Dear colleague,

A hydrogenic orbital expanded in oscillator functions with one fixed Gaussian exponent converges as a power of the number of functions, and the power is set by the singularity of the orbital at the nucleus. I derive here for you the laws for the coefficients, the norm, the energy and the even moments of $r$ and $p$. I keep the angular momentum $l$ general, so that the 1s cusp and the weaker 2p singularity come out of one calculation, and I finish with numbers for hydrogen 2p.

## 1. Premises and conventions

I use atomic units, with lengths in bohr and energies in hartree. One nonrelativistic electron moves in the field of a fixed point charge $Z>0$:

$$H=T-\frac Zr,\qquad T=\frac{p^2}{2}=-\frac12\nabla^2 .$$

All functions carry the same normalised spherical harmonic $Y_{lm}$, which I suppress. The radial factors are real, and their inner product is $\langle f|g\rangle=\int_0^\infty fg\,r^2\,dr$. The lowest eigenstate of this angular symmetry and its energy are

$$\psi=A\,r^le^{-\kappa r},\qquad \kappa=\frac{Z}{l+1},\qquad A^2=\frac{(2\kappa)^{2l+3}}{(2l+2)!},\qquad E=-\frac{\kappa^2}{2}. \tag{1}$$

By the hydrogenic level formula, the rest of the spectrum of this symmetry lies above $E$ by at least $\Delta=\tfrac12Z^2[(l+1)^{-2}-(l+2)^{-2}]$.

The product $r^lY_{lm}$ is a polynomial of degree $l$ in the Cartesian coordinates. When you expand the exponential in (1), the first term that is not smooth at the nucleus is therefore $-\kappa r$ times this polynomial. For 1s it is the cusp, at which the gradient is discontinuous. For $2p_z$ it is proportional to $zr$, whose first derivatives are continuous and whose second derivatives have limits that depend on the direction of approach.

The basis has a single exponent $a>0$. With $x=2ar^2$ and $\alpha=l+\tfrac12$, its members are

$$\varphi_n=\left[\frac{2(2a)^{\alpha+1}}{g_n}\right]^{1/2}r^l\,L_n^{\alpha}(x)\,e^{-x/2},\qquad g_n=\frac{\Gamma(n+\alpha+1)}{n!},\qquad n=0,1,2,\dots \tag{2}$$

The Laguerre polynomials have the sign convention $L_n^\alpha(0)>0$. They are complete and orthogonal with the weight $x^\alpha e^{-x}$, and their squared norm is $g_n$. Since $r^{2l+2}dr=\tfrac12(2a)^{-\alpha-1}x^\alpha dx$, the $\varphi_n$ form a complete orthonormal set.

I call the coefficients $c_n=\langle\varphi_n|\psi\rangle$ and split the orbital into the part kept by $N$ functions and a tail:

$$\psi_N=\sum_{n=0}^{N-1}c_n\varphi_n,\qquad \tau_N=\psi-\psi_N,\qquad \delta_N=\|\tau_N\|^2=\sum_{n\ge N}c_n^2. \tag{3}$$

By the norm error I mean $\delta_N$, the squared length of the tail, which by Parseval's identity equals $1-\|\psi_N\|^2$.

Every limit is taken at fixed $a$, $Z$ and $l$. The sign $\sim$ means that the ratio of the two sides tends to one, and $O(\cdot)$ denotes a bound with a constant independent of $n$ and $N$. Comparison of a sum with an integral gives a rule that I shall use repeatedly: if $s_n\sim S\,n^{-q}$ with $S>0$, then

$$\sum_{n\ge N}s_n\sim\frac{S\,N^{1-q}}{q-1}\quad(q>1),\qquad \sum_{n<N}s_n\sim\frac{S\,N^{1-q}}{1-q}\quad(q<1). \tag{4}$$

## 2. The coefficients as one integral

Inserting (1) and (2) into the overlap and changing the variable to $x$ gives

$$c_n=\frac{A\,(2a)^{-(\alpha+1)/2}}{\sqrt{2g_n}}\int_0^\infty x^\alpha e^{-x/2}L_n^\alpha(x)\,e^{-\kappa r}\,dx. \tag{5}$$

To make the exponent linear in $x$, I write $e^{-\kappa r}$ as a superposition of Gaussians. For positive $P$ and $Q$ there is the standard integral

$$\int_0^\infty y^{-1/2}e^{-Py-Q/y}\,dy=\sqrt{\frac\pi P}\;e^{-2\sqrt{PQ}}. \tag{6}$$

I define the dimensionless parameter $\lambda=\kappa/(2\sqrt a)$ and choose $P=\lambda^2$ and $Q=ar^2=x/2$. Then $2\sqrt{PQ}=\kappa r$, and

$$e^{-\kappa r}=\frac{\lambda}{\sqrt\pi}\int_0^\infty y^{-1/2}e^{-\lambda^2y}\,e^{-x/(2y)}\,dy. \tag{7}$$

The Gaussian labelled $y$ has the exponent $a/y$, so it is narrower than that of the basis for $y<1$ and wider for $y>1$. The integrand of (7) is positive and (5) converges absolutely, so Fubini's theorem allows the two integrations to be exchanged.

The inner integral is a Laplace transform. Rodrigues' formula states that $x^\alpha e^{-x}L_n^\alpha$ is the $n$th derivative of $x^{n+\alpha}e^{-x}/n!$. Integrating by parts $n$ times, with vanishing boundary terms, gives for $s>0$

$$\int_0^\infty x^\alpha e^{-sx}L_n^\alpha(x)\,dx=\frac{(s-1)^n}{n!}\int_0^\infty x^{n+\alpha}e^{-sx}\,dx=g_n\,\frac{(s-1)^n}{s^{\,n+\alpha+1}}.$$

In our case $s=(1+y)/(2y)$, so that $(s-1)/s=(1-y)/(1+y)$ and $s^{-\alpha-1}=[2y/(1+y)]^{\alpha+1}$. Collecting the factors, I obtain

$$c_n=K\sqrt{g_n}\,J_n,\qquad J_n=\int_0^\infty\frac{y^{l+1}e^{-\lambda^2y}}{(1+y)^{l+3/2}}\left(\frac{1-y}{1+y}\right)^ndy. \tag{8}$$

The positive constant is $K=2^{\alpha+1}\lambda A\,(2a)^{-(\alpha+1)/2}/\sqrt{2\pi}$. With $A$ from (1) and $(2\kappa)^2=16a\lambda^2$, its square becomes

$$K^2=\frac{\lambda^2\,(32\lambda^2)^{l+3/2}}{2\pi\,(2l+2)!}. \tag{9}$$

## 3. The coefficients at large index

I split $J_n$ at $y=1$ into a part $J_n^{+}$ from the narrow Gaussians and a part $J_n^{-}$ from the wide ones. Both estimates rest on the relation

$$\frac{1-t}{1+t}=e^{-2\,\mathrm{artanh}\,t}\le e^{-2t},\qquad 0\le t<1.$$

For $y>1$ the $n$th power in (8) has the sign $(-1)^n$, and the relation with $t=1/y$ bounds its magnitude by $e^{-2n/y}$. The algebraic factor $y^{l+1}(1+y)^{-l-3/2}$ is smaller than $y^{-1/2}$. Extending the range of integration down to zero and using (6) gives

$$|J_n^{-}|\le\frac{\sqrt\pi}{\lambda}\,e^{-2\lambda\sqrt{2n}}. \tag{10}$$

This alternating part falls faster than any power of $n$.

For $y<1$ I substitute $y=u/(2n)$:

$$(2n)^{l+2}J_n^{+}=\int_0^{2n}u^{l+1}\left(1+\frac{u}{2n}\right)^{-l-3/2}\exp\left[-\frac{\lambda^2u}{2n}-2n\,\mathrm{artanh}\frac{u}{2n}\right]du.$$

At each fixed $u$ the integrand tends to $u^{l+1}e^{-u}$, and for every $n$ it is bounded by this same integrable function. By the dominated convergence theorem the integral tends to $(l+1)!$. Together with (10) this gives

$$J_n\sim\frac{(l+1)!}{(2n)^{l+2}}.$$

Stirling's formula gives $g_n\sim n^{l+1/2}$. The square of (8) then contains the power $n^{l+1/2}\,n^{-2l-4}$ and the constant $K^2[(l+1)!]^2/2^{2l+4}$, so that

$$\boxed{c_n^2\sim C\,n^{-l-7/2}},\qquad C=\frac{\lambda^2\,(8\lambda^2)^{l+3/2}\,[(l+1)!]^2}{4\pi\,(2l+2)!}. \tag{11}$$

It also follows that $c_n$ is positive for all sufficiently large $n$, and that $c_{n+j}/c_n\to1$ for each fixed $j$.

You can read off where the power comes from. The part of (7) with $y>1$ can be differentiated under the integral any number of times with respect to $r^2$, so it is smooth at the nucleus. The singularity is therefore carried by the narrow Gaussians, and these produce the algebraic term $J_n^+$. Since $C$ is proportional to $\lambda^{2l+5}$, a larger fixed exponent $a$ lowers the constant and leaves the power unchanged.

Applying (4) to (11) gives the norm error:

$$\boxed{\delta_N\sim\frac{C}{l+5/2}\,N^{-l-5/2}}. \tag{12}$$

## 4. The energy of the truncated expansion

For the energy I need the matrix of $T$. The three-term recurrence of the Laguerre polynomials, written for the normalised functions, reads

$$2ar^2\varphi_n=(2n+\alpha+1)\varphi_n-b_{n+1}\varphi_{n+1}-b_n\varphi_{n-1},\qquad b_n=\sqrt{n(n+\alpha)}. \tag{13}$$

The $\varphi_n$ are eigenfunctions of the isotropic oscillator of frequency $2a$, that is, $(T+2a^2r^2)\varphi_n=2a(2n+\alpha+1)\varphi_n$. Subtracting $a$ times (13) leaves

$$T\varphi_n=a\left[(2n+\alpha+1)\varphi_n+b_{n+1}\varphi_{n+1}+b_n\varphi_{n-1}\right]. \tag{14}$$

For a finite combination $f=\sum f_n\varphi_n$, the kinetic form $T[f]=\langle f|T|f\rangle$ is therefore a sum of squares:

$$T[f]=a\sum_{n\ge0}\left(\sqrt{n+\alpha+1}\,f_n+\sqrt{n+1}\,f_{n+1}\right)^2. \tag{15}$$

On expanding the squares, you find that $f_n^2$ collects the factor $(n+\alpha+1)+n$ and $f_nf_{n+1}$ the factor $2b_{n+1}$, as (14) requires. The sum is at most $2a\sum(2n+\alpha+1)f_n^2$. Formula (15) thus extends by continuity to every function with $\sum nf_n^2<\infty$, and by (11) the tail $\tau_N$ is such a function.

I define $W[f]=\langle f|H-E|f\rangle$, which is nonnegative because $E$ is the lowest energy of this symmetry. Since $(H-E)\psi=0$, adding a multiple of $\psi$ to $f$ does not change $W[f]$, and so $W[\psi_N]=W[\tau_N]$. The energy of the normalised truncated expansion then exceeds $E$ by

$$\varepsilon_N=\frac{W[\tau_N]}{1-\delta_N},\qquad W[\tau_N]=T[\tau_N]-Z\langle\tau_N|r^{-1}|\tau_N\rangle-E\,\delta_N. \tag{16}$$

I take the three terms in turn. For the tail, the sum (15) begins at $n=N-1$:

$$T[\tau_N]=aNc_N^2+a\sum_{n\ge N}\left(\sqrt{n+\alpha+1}\,c_n+\sqrt{n+1}\,c_{n+1}\right)^2.$$

The first term is $O(N^{-l-5/2})$. Neighbouring coefficients have a ratio that tends to one, so each square is asymptotic to $4nc_n^2\sim4Cn^{-l-5/2}$. Rule (4) gives

$$T[\tau_N]\sim\frac{4aC}{l+3/2}\,N^{-l-3/2}.$$

For the Coulomb term I use Hardy's inequality, which holds in three dimensions for square-integrable functions with a square-integrable gradient:

$$\|f/r\|^2\le4\|\nabla f\|^2=8\,T[f]. \tag{17}$$

Combined with the Cauchy–Schwarz inequality, it yields

$$\langle\tau_N|r^{-1}|\tau_N\rangle\le\|\tau_N\|\,\|\tau_N/r\|\le\sqrt{8\,\delta_N\,T[\tau_N]}=O(N^{-l-2}).$$

Relative to the kinetic term, the Coulomb term is thus $O(N^{-1/2})$, and by (12) the term $E\delta_N$ is $O(N^{-1})$. The denominator in (16) tends to one, and hence

$$\boxed{\varepsilon_N\sim\frac{4aC}{l+3/2}\,N^{-l-3/2}}. \tag{18}$$

The energy error falls by one power of $N$ more slowly than the norm error, because the missing weight $c_n^2$ enters it multiplied by a kinetic energy that approaches $4an$.

## 5. The variational energy obeys the same law

If you diagonalise $H$ in the first $N$ functions, the coefficients are free to readjust. Let $\chi$ be the resulting normalised lowest Rayleigh–Ritz function and $E+\varepsilon_N^{\rm R}$ its energy. Since $\psi_N$ is one of the admitted trial functions, the variational principle gives $0\le\varepsilon_N^{\rm R}\le\varepsilon_N$. It remains to find a lower bound with the same leading term.

I write $\chi=\gamma\psi+\eta$, with $\eta$ orthogonal to $\psi$ and $\gamma\ge0$. Then $W[\eta]=\varepsilon_N^{\rm R}$, and the spectral gap gives $\|\eta\|^2\le\varepsilon_N^{\rm R}/\Delta$. Consequently $\gamma^2=1-\|\eta\|^2$ tends to one.

The kinetic energy of $\eta$ is $W[\eta]+E\|\eta\|^2+Z\langle\eta|r^{-1}|\eta\rangle$. Using $E<0$, then (17), and then the inequality of the arithmetic and geometric means, I find

$$T[\eta]\le\varepsilon_N^{\rm R}+Z\|\eta\|\sqrt{8T[\eta]}\le\varepsilon_N^{\rm R}+\tfrac12T[\eta]+4Z^2\|\eta\|^2.$$

Solving for $T[\eta]$ gives $T[\eta]\le2(1+4Z^2/\Delta)\,\varepsilon_N^{\rm R}=O(N^{-l-3/2})$.

The readjustment of the coefficients is the function $v=\chi/\gamma-\psi_N$, which lies in the span of the first $N$ basis functions. It satisfies $\eta/\gamma=v-\tau_N$. Therefore $T[v]\le2T[\eta]/\gamma^2+2T[\tau_N]=O(N^{-l-3/2})$, and

$$\frac{\varepsilon_N^{\rm R}}{\gamma^2}=W[\tau_N]-2\langle v|H-E|\tau_N\rangle+W[v]. \tag{19}$$

In the cross term, the overlap $\langle v|\tau_N\rangle$ vanishes. By (14), a single kinetic matrix element connects the two functions, and it contributes $ab_Nv_{N-1}c_N$. The term $n=N-1$ of (15) shows that $a(N+\alpha)v_{N-1}^2\le T[v]$, so this contribution is at most $\sqrt{aN}\,|c_N|\sqrt{T[v]}$ in magnitude. The Coulomb part is at most $Z\|v/r\|\,\|\tau_N\|$, to which (17) applies. Together these bounds give

$$|\langle v|H-E|\tau_N\rangle|\le\left(\sqrt{aN}\,|c_N|+Z\sqrt{8\delta_N}\right)\sqrt{T[v]}=O(N^{-l-2}).$$

Since $W[v]\ge0$, equation (19) bounds $\varepsilon_N^{\rm R}/\gamma^2$ from below by $W[\tau_N]$ minus a term $O(N^{-l-2})$. The upper and lower bounds have the same leading term, so

$$\boxed{\varepsilon_N^{\rm R}\sim\varepsilon_N}. \tag{20}$$

Optimising the linear coefficients changes neither the power nor the constant in (18).

## 6. Even moments of the momentum and the radius

I take the moments with the truncated expansion $\psi_N$. For $G=p^{2k}$ or $G=r^{2k}$, with a fixed integer $k\ge1$, let $M_N(G)=\langle\psi_N|G|\psi_N\rangle$, and let $\langle G\rangle$ be the moment of $\psi$ itself.

The matrices of $r^{2k}$ and $p^{2k}=(2T)^k$ follow from $k$ applications of (13) and (14), so their elements vanish more than $k$ places from the diagonal. Divided by $n$, the three coefficients in (13) tend to $-1,2,-1$, and those in the bracket of (14) tend to $1,2,1$. Repeated application multiplies them like the polynomials $2-z-z^{-1}$ and $2+z+z^{-1}$. The binomial theorem then gives, for $|j|\le k$,

$$(r^{2k})_{n,n+j}\sim\left(\frac{n}{2a}\right)^k(-1)^j\binom{2k}{k+j},\qquad (p^{2k})_{n,n+j}\sim(2an)^k\binom{2k}{k+j}. \tag{21}$$

Adding the function $\varphi_N$ to the expansion changes a moment by

$$M_{N+1}(G)-M_N(G)=G_{NN}\,c_N^2+2c_N\sum_{j=1}^kG_{N,N-j}\,c_{N-j}. \tag{22}$$

### Momentum

For $p^{2k}$ all terms of (22) are positive at large $N$. The binomial coefficients add up to $4^k$, so the increment is asymptotic to $(8a)^kC\,N^{k-l-7/2}$.

For $k\le l+2$ these increments have a finite sum. The band structure and (21) also bound the squared norm of $p^k(\psi_{N'}-\psi_N)$, for any $N'>N$, by a constant times $\sum_{n\ge N}n^kc_n^2$, which tends to zero. Thus $p^k\psi_N$ converges in norm, and its limit is $p^k\psi$ because $p^k$ is a multiplication in the momentum representation. Summing the increments from $N$ onward with (4) gives

$$M_N(p^{2k})-\langle p^{2k}\rangle\sim-\frac{(8a)^kC}{l+5/2-k}\,N^{k-l-5/2},\qquad k\le l+2. \tag{23}$$

For $k\ge l+3$ the second form of (4) applies, and the moment grows without bound:

$$M_N(p^{2k})\sim\frac{(8a)^kC}{k-l-5/2}\,N^{k-l-5/2}. \tag{24}$$

This divergence reflects a property of the orbital. The Fourier–Bessel transform of (1) is proportional to $p^l/(p^2+\kappa^2)^{l+2}$, so the integrand of $\langle p^{2k}\rangle$ behaves as $p^{2k-2l-6}$ at large $p$. Its integral is infinite for the same values $k\ge l+3$.

### Radius

Every even moment of the radius is finite, since integration of (1) gives

$$\langle r^{2k}\rangle=\frac{(2l+2+2k)!}{(2l+2)!\,(2\kappa)^{2k}}. \tag{25}$$

The alternating signs in (21) make the leading terms of (22) cancel, so I work with the error itself. Substituting $\psi=\psi_N+\tau_N$ gives

$$M_N(r^{2k})-\langle r^{2k}\rangle=-\langle\tau_N|r^{2k}|\psi\rangle-\langle\tau_N|r^{2k}|\psi_N\rangle. \tag{26}$$

The first matrix element is $\sum_{n\ge N}c_nd_n$, where $d_n=\langle\varphi_n|r^{2k}|\psi\rangle$. Multiplying $e^{-\kappa r}$ by $r^{2k}$ is the same as differentiating it $2k$ times with respect to $\kappa$. Up to a constant factor, $d_n$ is therefore given by (8) with $\lambda e^{-\lambda^2y}$ replaced by its $2k$th derivative with respect to $\lambda$. The second derivative is $y(4\lambda^3y-6\lambda)e^{-\lambda^2y}$, and each higher one is again $y$ times a polynomial in $y$ times the same exponential.

Now repeat the estimates of Section 3. For $y<1$ the polynomial is bounded, and the extra factor $y=u/(2n)$ supplies one more power of $1/n$. For $y>1$ the polynomial factors times $e^{-\lambda^2y/2}$ are bounded, so a bound of the form (10) holds with $\lambda^2$ halved. Hence $d_n=O(c_n/n)$, and the first matrix element in (26) is $O(N^{-l-7/2})$.

The second matrix element couples indices on opposite sides of the cut at $N$. For each distance $j=1,\dots,k$ there are $j$ such pairs, and for each pair the product of the coefficients is asymptotic to $c_N^2$. With (21), the leading term is

$$-\langle\tau_N|r^{2k}|\psi_N\rangle\sim-\left(\frac{N}{2a}\right)^kc_N^2\sum_{j=1}^kj\,(-1)^j\binom{2k}{k+j}.$$

To evaluate the sum, let $e_j$ be the coefficient of $z^j$ in $(2-z-z^{-1})^{k-1}$. Multiplying by one more factor shows that $(-1)^j\binom{2k}{k+j}=2e_j-e_{j-1}-e_{j+1}$. In the weighted sum, each $e_j$ with $j\ge1$ acquires the factor $2j-(j+1)-(j-1)=0$. What remains is $-e_0=-\binom{2k-2}{k-1}$.

The second term of (26) is thus of order $N^{k-l-7/2}$, which dominates the first for every $k\ge1$. The result is

$$\boxed{M_N(r^{2k})-\langle r^{2k}\rangle\sim\binom{2k-2}{k-1}\frac{C}{(2a)^k}\,N^{k-l-7/2}}. \tag{27}$$

For $k\ge l+4$ the computed moment diverges, although the moment (25) of the orbital is finite and both the norm and the energy converge. By (26), this divergence comes from the terms that straddle the cut.

Normalising $\psi_N$ divides each moment by $1-\delta_N$. For a convergent moment this adds a term asymptotic to $\langle G\rangle\delta_N$, of order $N^{-l-5/2}$. For $r^2$ that term has the same order and sign as (27) and adds to its constant. For the other moments it leaves the leading laws unchanged.

### The powers collected

Under the premises of Section 1, the powers of $N$ are as follows. A negative entry describes a vanishing quantity or error, and a positive entry a diverging moment.

| Quantity | General $l$ | 1s | 2p |
|---|---|---|---|
| $c_N^2$ | $-l-7/2$ | $-7/2$ | $-9/2$ |
| Norm error | $-l-5/2$ | $-5/2$ | $-7/2$ |
| Energy error | $-l-3/2$ | $-3/2$ | $-5/2$ |
| $p^4$ | $-l-1/2$ | $-1/2$ | $-3/2$ |
| $p^6$ | $-l+1/2$ | $+1/2$ | $-1/2$ |
| $p^8$ | $-l+3/2$ | $+3/2$ | $+1/2$ |
| $r^6$ | $-l-1/2$ | $-1/2$ | $-3/2$ |
| $r^8$ | $-l+1/2$ | $+1/2$ | $-1/2$ |
| $r^{10}$ | $-l+3/2$ | $+3/2$ | $+1/2$ |

The weaker singularity of 2p gains one power of $N$ in every row.

## 7. Numbers for hydrogen 2p

Take $Z=1$ and $l=1$, so that $\kappa=\tfrac12$ and $E=-\tfrac18$ hartree. For the model basis I assume the exponent $a$ = 0.0625 bohr⁻², which gives $\lambda$ = 1; the errors below belong to this choice. Equations (11), (12), (18) and (20) become

$$C=\frac{16\sqrt2}{3\pi}\lambda^7,\qquad c_n^2\sim Cn^{-9/2},\qquad \delta_N\sim\frac27\,CN^{-7/2},\qquad \varepsilon_N^{\rm R}\sim\frac85\,aCN^{-5/2}.$$

Here $C$ = 2.40, the constant of the norm error is 0.686, and that of the energy error is 0.240 hartree. Quadrature of (8) gives for the ratio $c_n^2/(Cn^{-9/2})$ the value 0.802 at $n=32$ and 0.991 at $n$ = 1000.

To diagonalise $H$, I need the Coulomb matrix in addition to (14). The Laguerre generating function is $(1-z)^{-\alpha-1}e^{-xz/(1-z)}$. Splitting off the factor $(1-z)^{-1/2}$ gives $L_n^\alpha=\sum_{j=0}^nw_{n-j}L_j^{l}$, with $w_i=\Gamma(i+\tfrac12)/(\sqrt\pi\,i!)$. The operator $1/r=\sqrt{2a/x}$ turns the weight $x^\alpha e^{-x}$ into $x^le^{-x}$, for which the $L_j^l$ are orthogonal. Therefore

$$\langle\varphi_n|r^{-1}|\varphi_{n'}\rangle=\sqrt{\frac{2a}{g_ng_{n'}}}\;\sum_{j=0}^{\min(n,n')}w_{n-j}\,w_{n'-j}\,\frac{(j+l)!}{j!}. \tag{28}$$

In the table, $\delta_N$ is $1-\sum_{n<N}c_n^2$ with the coefficients (8), and $\varepsilon_N^{\rm R}$ comes from the lowest eigenvalue of the matrix built from (14) and (28). Each ratio is the computed error divided by its leading law.

| $N$ | $\delta_N$ | Ratio | $\varepsilon_N^{\rm R}$ (hartree) | Ratio |
|---|---|---|---|---|
| 8 | 5.86 × 10⁻⁴ | 1.24 | 6.68 × 10⁻⁴ | 0.504 |
| 16 | 3.40 × 10⁻⁵ | 0.813 | 1.44 × 10⁻⁴ | 0.615 |
| 32 | 3.18 × 10⁻⁶ | 0.860 | 3.09 × 10⁻⁵ | 0.746 |

Over these three sizes the energy ratio stays below its limit of one and rises with $N$.

The line of the energy law is shallower than that of the norm law, with slope $-5/2$ against $-7/2$ on logarithmic axes, so the two draw apart as the basis grows. I plot both for hydrogen 2p at $a$ = 0.0625 bohr⁻², with the errors of the table as points. You can see the computed energy errors approach their line from below, while the norm error lies above its line at the smallest size and slightly below it at the other two.

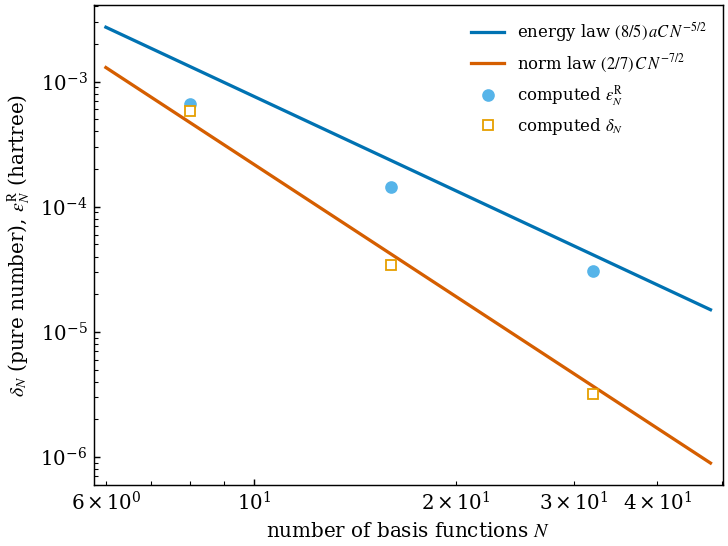

The first even moment of the radius that diverges for 2p is $r^{10}$. Its value for the orbital, from (25), is 3.63 × 10⁹ bohr¹⁰, and (27) gives an error asymptotic to $B\sqrt N$ with $B$ = 5.51 × 10⁶ bohr¹⁰. Suppose you add the single function with index $N$ = 1000, whose weight $c_N^2$ is 7.53 × 10⁻¹⁴. By (22) it raises the moment by 8.73 × 10⁴ bohr¹⁰, against 8.71 × 10⁴ bohr¹⁰ from the leading expression $B(\sqrt{N+1}-\sqrt N)$. The leading error $B\sqrt N$ equals the whole moment of the orbital when $N$ reaches 4.35 × 10⁵, a basis size at which the leading energy error has fallen to 1.92 × 10⁻¹⁵ hartree.

With best wishes